\section*{Transverse electromigration force on hydrogen in a magnetic field}

\subsection*{Question}

A palladium contact line is represented by a model metal with one isotropic parabolic band of degenerate carriers of charge $q$, mass $m$, density $n$ and constant relaxation time $\tau$. The line carries a uniform current density $\mathbf J$ along $+x$ and has insulating side edges at $y=0$ and $y=w$. A uniform magnetic field $\mathbf B$ points along $+z$. The axes are right-handed, SI units are used, and $e>0$. Each dissolved hydrogen ion feels a direct force $Z_d e\mathbf E$ in the macroscopic electric field $\mathbf E$, and a wind force from the carriers, which scatter off it with transport cross-section $\sigma_{\rm tr}$.

The conditions are $B=8$~T, $J=10^{6}$~A/cm$^2$, $w=0.1$~mm and $T=300$~K. The assumed parameters are $q=-e$, $m$ equal to the free-electron mass, $n=5 \times 10^{22}$~cm$^{-3}$, $\tau=7 \times 10^{-15}$~s, $Z_d=1$ and $\sigma_{\rm tr}=0.1$~\AA$^2$. All numerical results belong to this model.

Take the response to be linear in $J$, the carrier motion semiclassical and the temperature uniform, and omit the magnetic field of the current itself. The ion's potential is spherical and independent of spin, and $\mathbf B$ does not act during a collision. The ions form an ideal solution too dilute to change $n$ or $\tau$, and they cannot leave the line.

\textbf{Part 1.} Find the force on an ion at rest and the stationary concentration ratio between the edges.

\textbf{Part 2.} Predict by reasoning, then calculate, the response to each change below. The other conditions and parameters stay fixed unless the change requires otherwise.
\begin{enumerate}
\item[(a)] $B$ is replaced by $-B/2$.
\item[(b)] $\tau$ is quadrupled at fixed $J$.
\item[(c)] $\tau$ is quadrupled at fixed $E_x$.
\item[(d)] $\sigma_{\rm tr}$ is doubled.
\item[(e)] $n$ is doubled.
\item[(f)] The carriers are given the charge $q=+e$.
\item[(g)] $w$ is doubled at fixed total current and thickness.
\item[(h)] Carriers may cross the side edges, so that $E_y=0$, with uniform fields and fixed $J_x$.
\end{enumerate}

\subsection*{Solution to Part 1}

\textbf{Electric field.} In the steady state the drift velocity $\mathbf v=\mathbf J/(nq)$ obeys the momentum balance
\begin{equation}
q(\mathbf E+\mathbf v\times\mathbf B)=\frac{m\mathbf v}{\tau}.
\label{eq:balance}
\end{equation}
Solving for the field gives
\begin{equation}
\mathbf E=\rho\,\mathbf J+R_H\,\mathbf B\times\mathbf J,\qquad
\rho=\frac{m}{nq^2\tau},\qquad R_H=\frac{1}{nq}.
\label{eq:field}
\end{equation}
The second term is the Hall field, which cancels the mean Lorentz force on the carriers.

\textbf{Wind force.} A carrier scattered from $\mathbf k$ to $\mathbf k'$ through the angle $\theta$ gives the ion the momentum $\hbar(\mathbf k-\mathbf k')$. For a spherical potential the average over the azimuth is $\hbar\mathbf k(1-\cos\theta)$, and the sum over angles brings in $\sigma_{\rm tr}=\int(1-\cos\theta)\,d\sigma$. With $\delta f$ the deviation of the distribution from equilibrium,
\begin{equation}
\mathbf F_w=\int\frac{2\,d^3k}{(2\pi)^3}\,\delta f(\mathbf k)\,\frac{\hbar k}{m}\,\sigma_{\rm tr}\,\hbar\mathbf k .
\end{equation}
In a degenerate gas $\delta f$ is confined to the Fermi surface, $k=k_F=(3\pi^2n)^{1/3}$. The speed $v_F=\hbar k_F/m$ and the cross-section therefore leave the integral, and what remains is the momentum density $nm\mathbf v=m\mathbf J/q$. Hence
\begin{equation}
\mathbf F_w=\frac{\hbar k_F\sigma_{\rm tr}}{q}\,\mathbf J=Z_we\rho\,\mathbf J,\qquad
Z_w=\frac{q}{e}\,nv_F\tau\,\sigma_{\rm tr}.
\label{eq:wind}
\end{equation}
The wind force lies along the line of $\mathbf J$ and, at given $\mathbf J$, does not depend on $B$.

\textbf{Total force.} Adding the direct force, with $\mathbf E$ from Eq.~\eqref{eq:field}, gives
\begin{equation}
\mathbf F=(Z_d+Z_w)\,e\rho\,\mathbf J+Z_de\,R_H\,\mathbf B\times\mathbf J .
\label{eq:total}
\end{equation}
For $\mathbf J$ along $x$ and $\mathbf B$ along $z$ the components are
\begin{equation}
F_x=Z_de\rho J+\frac{\hbar k_F\sigma_{\rm tr}}{q}J,\qquad
F_y=Z_de\,R_HJB .
\label{eq:components}
\end{equation}
The transverse force thus has the size $eZ_d|R_H|JB$. For electrons and $Z_d>0$ it points along $-y$, the direction of $\mathbf J\times\mathbf B$.

\textbf{Concentration.} With concentration $c$ and diffusivity $D$, the ion flux is $-D\nabla c+Dc\,\mathbf F/(k_BT)$. In the stationary state of the closed line it vanishes, so there is no mean Lorentz force on the ions and $c\propto\exp(\mathbf F\cdot\mathbf r/k_BT)$. At any fixed $x$,
\begin{equation}
\Lambda\equiv\ln\frac{c(y=w)}{c(y=0)}=\frac{F_yw}{k_BT}.
\label{eq:contrast}
\end{equation}

\textbf{Reference values.} The model has $\rho=1.01 \times 10^{-7}$~$\Omega$\,m, $R_H=-1.25 \times 10^{-10}$~m$^3$/C and $Z_w=-0.462$. Three constants, evaluated in this reference state and kept at these values below, are
\begin{equation}
F_0=Z_de\rho J=1010\ \mathrm{eV/m},\qquad
r=-\frac{Z_w}{Z_d}=0.462,\qquad
\beta=\frac{R_HB}{\rho}=-0.00985.
\end{equation}
Then $F_x=F_0(1-r)=546$~eV/m and $F_y=\beta F_0=-9.99$~eV/m. The force is turned from $+x$ towards $-y$ by $1.05$ degrees. Equation~\eqref{eq:contrast} gives $\Lambda=-0.0386$: the concentration at $y=w$ lies $3.79$ per cent below that at $y=0$.

\subsection*{Solution to Part 2: reasoning}

With insulating edges, Eq.~\eqref{eq:components} contains three contributions. The longitudinal direct force scales as $J/(n\tau)$, the wind force as $n^{1/3}\sigma_{\rm tr}J/q$, and the transverse force as $JB/(nq)$.

\textbf{(a) Field reversed and halved.} The Hall field is linear in $B$, so $F_y$ and $\Lambda$ change sign and halve. Hydrogen now gathers at $y=w$. Neither longitudinal term contains $B$, so $F_x$ is unchanged.

\textbf{(b) Longer relaxation time at fixed current.} The drift velocity is unchanged, and with it the Hall field and the wind force. Thus $F_y$ and $\Lambda$ keep their values. The field $E_x$ falls to a quarter, giving $F_x=F_0(1/4-r)$. Since $r>1/4$, the longitudinal force reverses.

\textbf{(c) Longer relaxation time at fixed field.} Now $J$ is quadrupled, and so are $F_y$, $\Lambda$ and the wind force. The longitudinal direct force stays at $F_0$, so $F_x=F_0(1-4r)$, which is negative.

\textbf{(d) Larger cross-section.} The wind force doubles, but it has no component normal to $\mathbf J$, so $F_y$ and $\Lambda$ do not respond. The longitudinal force falls to $F_0(1-2r)$ and stays positive because $r<1/2$.

\textbf{(e) Higher carrier density.} The same current needs half the drift velocity, so the Hall field, $F_y$ and $\Lambda$ halve. The resistivity also halves, while $k_F$ grows by $2^{1/3}$. Hence $F_x=F_0(1/2-2^{1/3}r)$, which is negative for the present $r$.

\textbf{(f) Positive carriers.} Both $R_H$ and $Z_w$ change sign. The transverse force and $\Lambda$ reverse at unchanged size. The wind now adds to the direct force, and $F_x=F_0(1+r)$.

\textbf{(g) Wider line at fixed current.} The current density halves, and both force components halve with it. The product $F_yw$ is unchanged, and so is $\Lambda$.

\textbf{(h) Hall field removed.} The direct force loses its $y$ component. The electrons, no longer held back by the Hall field, drift towards $-y$ and push the ion that way, so $F_y$ keeps its sign but is now a wind force. Setting $E_y=0$ in Eq.~\eqref{eq:field} gives $J_y=-\beta J_x$ and $E_x=\rho J_x(1+\beta^2)$. With Eq.~\eqref{eq:wind},
\begin{equation}
F_x=F_0(1+\beta^2-r),\qquad F_y=Z_we\rho J_y=r\beta F_0 .
\label{eq:short}
\end{equation}
Thus $F_y$ and $\Lambda$ are multiplied by $r$. The unit vector normal to the tilted current is $(\beta,1)/\sqrt{1+\beta^2}$, and the force along it is
\begin{equation}
F_\perp=\beta F_0\sqrt{1+\beta^2}=Z_de\,R_H|\mathbf J|B ,
\end{equation}
in agreement with Eq.~\eqref{eq:total}.

Changing $\tau$ at fixed current, as in case (b), distinguishes the transverse wind force of case (h) from the direct force of the Hall field. The figure shows the force components, each divided by its reference value with insulating edges, against $\tau/\tau_{\rm ref}$, where $\tau_{\rm ref}=7 \times 10^{-15}$~s and $J_x$, $B$ and the other parameters are fixed. With insulating edges $F_y$ stays constant while $F_x$ falls and reverses at $\tau/\tau_{\rm ref}=1/r=2.17$, whereas with $E_y=0$ the size of $F_y$ grows in proportion to $\tau$.

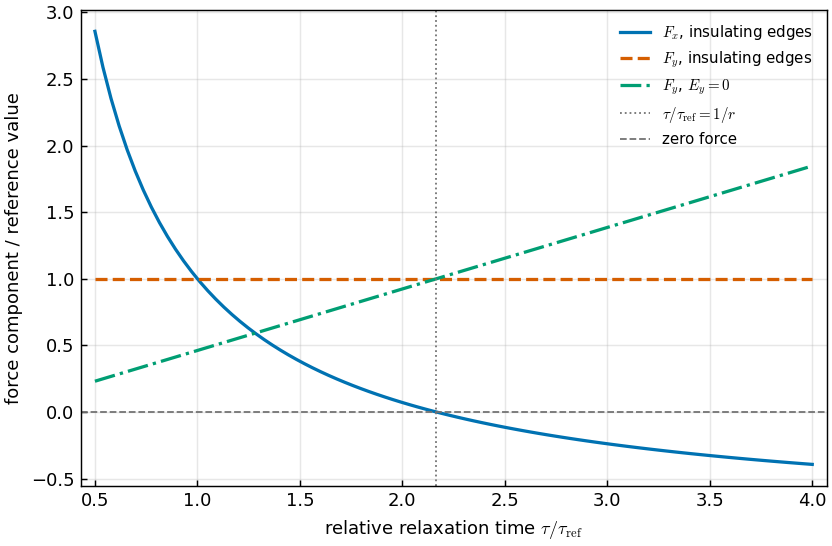

\subsection*{Solution to Part 2: calculation}

Cases (a) to (g) follow from Eq.~\eqref{eq:components} with the changed parameters, case (h) from Eq.~\eqref{eq:short}, and $\Lambda$ from Eq.~\eqref{eq:contrast}.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Case & $F_x$ (eV/m) & $F_y$ (eV/m) & $F_y/F_y^{\rm ref}$ & $\Lambda$ \\
\hline
Reference & $546$ & $-9.99$ & $1$ & $-0.0386$ \\
(a) $-B/2$ & $546$ & $4.99$ & $-0.500$ & $0.0193$ \\
(b) $4\tau$, fixed $J$ & $-215$ & $-9.99$ & $1$ & $-0.0386$ \\
(c) $4\tau$, fixed $E_x$ & $-859$ & $-39.9$ & $4$ & $-0.155$ \\
(d) $2\sigma_{\rm tr}$ & $77.5$ & $-9.99$ & $1$ & $-0.0386$ \\
(e) $2n$ & $-83.0$ & $-4.99$ & $0.500$ & $-0.0193$ \\
(f) $q=+e$ & $1480$ & $9.99$ & $-1$ & $0.0386$ \\
(g) $2w$, fixed current & $273$ & $-4.99$ & $0.500$ & $-0.0386$ \\
(h) $E_y=0$ & $546$ & $-4.61$ & $0.462$ & $-0.0178$ \\
\hline
\end{tabular}
\end{center}

The signs and ratios are those predicted. With insulating edges and given $J$, the longitudinal force measures the sum $Z_d+Z_w$, whereas the transverse force contains neither $\tau$ nor $\sigma_{\rm tr}$. Under the stated premises the concentration ratio across the line therefore fixes the direct valence separately:
\begin{equation}
Z_d=\frac{k_BT\,\Lambda}{e\,R_HJBw}.
\end{equation}